Inferring the optimal pulse period for copper plating from bath transients

Short pulses let the double layer smear the plating current into the pauses. Long pulses make the copper-ion concentration at the cathode swing. The period that minimises the sum of these two effects can be inferred from two decay curves and a limiting current.

1. The model

The applied current density j, counted positive when cathodic, equals j_p for a time gT and is zero for the rest of the period T. The duty cycle g and the peak value j_p are fixed. The premises are these:

• The suppressor coverage is constant, and the interface is a constant charge-transfer resistance R in parallel with a constant capacitance C. The charging time is t_c = RC.
• All faradaic current deposits copper from Cu²⁺, with two electrons per ion.
• The ions diffuse, with coefficient D and without migration, across a planar stagnant layer of thickness δ. Its outer edge stays at the bulk concentration c_b.
• Pulse and pause are both long compared with t_c, and the diffusion problem is driven by the rectangular current.
• The diffusion length √(DT) is small compared with δ.

2. The two penalties

Both effects reduce to a first-order lag, θ dy/dt = p − y, where p is 1 during the pulse and 0 during the pause. Put z = T/θ. In the periodic state, y rises to y_max = 1 − (1 − y_min)exp(−gz) and falls back to y_min = y_max exp(−(1 − g)z). Solving this pair gives the swing y_max − y_min:

H(z) = [1 − exp(−gz)][1 − exp(−(1 − g)z)]/[1 − exp(−z)].  (1)

Charging. The faradaic current density obeys t_c dj_F/dt = j − j_F. Integrating over the pause shows that a charge t_c j_p H(T/t_c) per unit area reacts while the supply is off. Define the charging penalty P_c as its share of the pulse charge j_p gT. For long pulses and pauses H tends to 1, so

P_c = t_c/(gT).  (2)

Depletion. At the cathode, x = 0, the concentration c satisfies D ∂c/∂x = j/(2F), with F the Faraday constant. A steady current empties the surface at the limiting value

j_L = 2FDc_b/δ.  (3)

Expand 1 − c/c_b as Σ u_k cos(q_k x), with q_k = (k + 1/2)π/δ and k = 0, 1, 2, … The surface depletion is then u = Σ u_k. Projecting the diffusion equation on each cosine gives

θ_k du_k/dt = a_k j/j_L − u_k,
θ_k = τ/(2k + 1)², a_k = 8/[π²(2k + 1)²], τ = 4δ²/(π²D).  (4)

The weights a_k sum to 1, so j_p < j_L keeps the surface concentration positive. Every mode peaks at the end of the pulse and is lowest at its start, so the swings add. Define the ripple penalty as the peak-to-peak swing of u:

P_r = (j_p/j_L) Σ a_k H(T/θ_k).  (5)

With s_k = q_k√(DT), we have T/θ_k = s_k² and a_k = 2DT/(δ²s_k²). The s_k are spaced by π√(DT)/δ. For small spacing the sum becomes an integral:

P_r = B√(DT)/δ, B = b j_p/j_L, b = (2/π) ∫₀^∞ H(s²) ds/s².  (6)

The number b depends on the duty cycle and on no bath property.

3. The optimum

By convention we weight the two penalties equally, P = P_c + P_r. Since P_c varies as 1/T and P_r as √T,

T dP/dT = −P_c + P_r/2.

This vanishes at one period, changing from negative to positive as T increases, so that period is the minimum within the range of the premises:

T_opt = [2t_c δ/(gB√D)]^(2/3).  (7)

There the ripple penalty is twice the charging penalty.

4. The data

The following readings are made for this exercise and describe a model suppressed copper bath. The bath has c_b = 250 mol/m³ and is to be pulsed at g = 0.25 and j_p = 20 mA/cm². These settings and the reading times are taken as error-free. Each ± is an independent standard error.

Charge-transfer overpotential η = Rj_F after a current is interrupted:
η₁ = 30.4 ± 0.2 mV at t₁ = 0.5 ms
η₂ = 6.7 ± 0.2 mV at t₂ = 2.0 ms

Surface depletion after steady plating is switched off:
u(t₃) = 0.151 ± 0.002 at t₃ = 2.0 s
u(t₄) = 0.035 ± 0.002 at t₄ = 5.0 s

Limiting current density:
j_L = 48 ± 1 mA/cm²

Peak-to-peak ripple, held back as a check:
P_r = 0.069 ± 0.002 at T = 0.5 s

The unknowns are t_c, D, δ, B and T_opt, with their errors.

5. The inversion

With the supply off, η decays as exp(−t/t_c). The ratio of two readings removes the unknown amplitude:

t_c = (t₂ − t₁)/ln(η₁/η₂) = 0.99 ms.

Keeping the slowest mode of (4) for the depletion gives, in the same way,

τ = (t₄ − t₃)/ln[u(t₃)/u(t₄)] = 2.05 s.

The next mode is smaller by the factor exp(−8t/τ)/9. At t₃ this is 4.6 × 10⁻⁵, far below the relative error of the reading.

Equation (3) fixes the ratio v = D/δ = j_L/(2Fc_b), while τ fixes δ²/D. Together they give

δ = π²vτ/4 = 50.4 µm,
D = π²v²τ/4 = 5.01 × 10⁻¹⁰ m²/s.

Evaluating the integral in (6) gives b = 0.518, hence B = 0.216. Equation (7) then yields

T_opt = 190 ms,

with a pulse length of 47.5 ms. The penalties are P_c = 2.09 % and P_r = 4.18 %.

The inferred values can be set against the premises. The pulse lasts 48 charging times, √(DT)/δ is 0.19, and j_p/j_L is 0.42. At this period, replacing H by 1 in (2) and the sum (5) by the integral (6) each changes the penalty concerned by less than 0.01 %.

6. How the errors carry through

Both decay times have the form θ = Δt/Λ, with Λ = ln(y₁/y₂) for two readings y₁ and y₂. To first order in the reading errors,

d ln θ = −(dy₁/y₁ − dy₂/y₂)/Λ.

For independent errors of equal size σ, the relative standard error is therefore

e = (σ/Λ)√(1/y₁² + 1/y₂²).  (8)

The later, smaller reading contributes more. Equation (8) gives e_c = 2.0 % for t_c and e_τ = 4.0 % for τ. The limiting current has e_L = 2.1 %, and so has B.

Since δ ∝ j_L τ and D ∝ j_L² τ, their relative errors are

e_δ = √(e_L² + e_τ²) = 4.5 %,
e_D = √(4e_L² + e_τ²) = 5.8 %.

The errors of δ, D and B are correlated, because they share readings. Before propagating them, rewrite (7) in the independent quantities, using δ/√D = π√τ/2:

T_opt = [π t_c j_L √τ/(g b j_p)]^(2/3).  (9)

The bulk concentration has dropped out, so an error in c_b would shift D and δ but leave T_opt unchanged. Logarithmic differentiation of (9) gives

d ln T_opt = (2/3) d ln t_c + (2/3) d ln j_L + (1/3) d ln τ,

e_T = (1/3)√(4e_c² + 4e_L² + e_τ²) = 2.4 %.  (10)

The result is T_opt = 190 ± 4 ms. Treating t_c, δ, D and B in (7) as independent would overstate the error, giving 4.1 %. The shares of the variance in (10) are 33 % from t_c, 35 % from j_L and 32 % from τ.

For the held-back reading, (6) predicts a ripple proportional to 1/(j_L√τ), with relative error √(e_L² + e_τ²/4). The prediction, 0.068 ± 0.002, agrees with the reading of 0.069 within their combined standard error.

7. The cost of a wrong period

Run the bath at T = rT_opt. The charging penalty is divided by r and the ripple penalty is multiplied by √r. Their shares at the optimum are 1/3 and 2/3, so

P/P_min = (1/r + 2√r)/3 = 1 + (ln r)²/4 + …  (11)

A period that is off by one standard error thus raises the penalty by 0.014 % of its minimum. Solving (11) for a rise of 5 % gives r = 0.651 and r = 1.59. For this model bath, every period from 124 to 302 ms keeps the penalty within that margin.

The period T is varied in the plot of the penalties (2) and (6) and their sum, with g = 0.25 and j_p = 20 mA/cm² held fixed. The falling charging penalty and the rising ripple penalty give a shallow minimum at T_opt = 190 ms, and the sum stays below the horizontal line, 5 % above that minimum, from 124 to 302 ms. The held-back reading at 500 ms, which was not used in the inversion, lies close to the ripple curve.

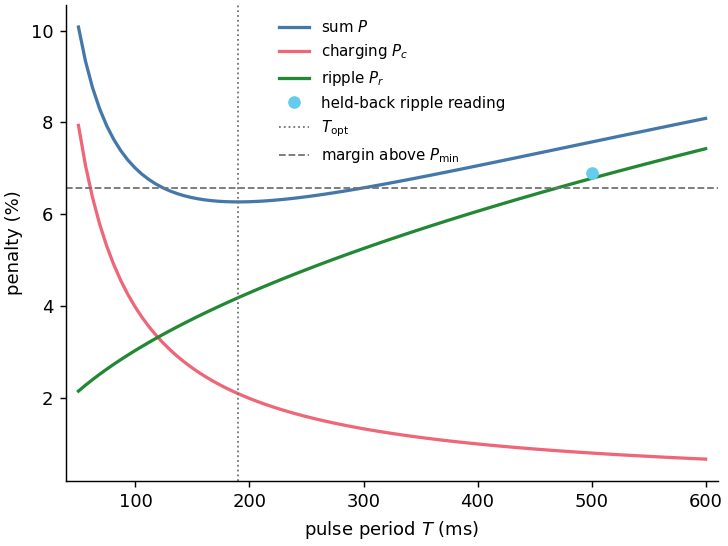

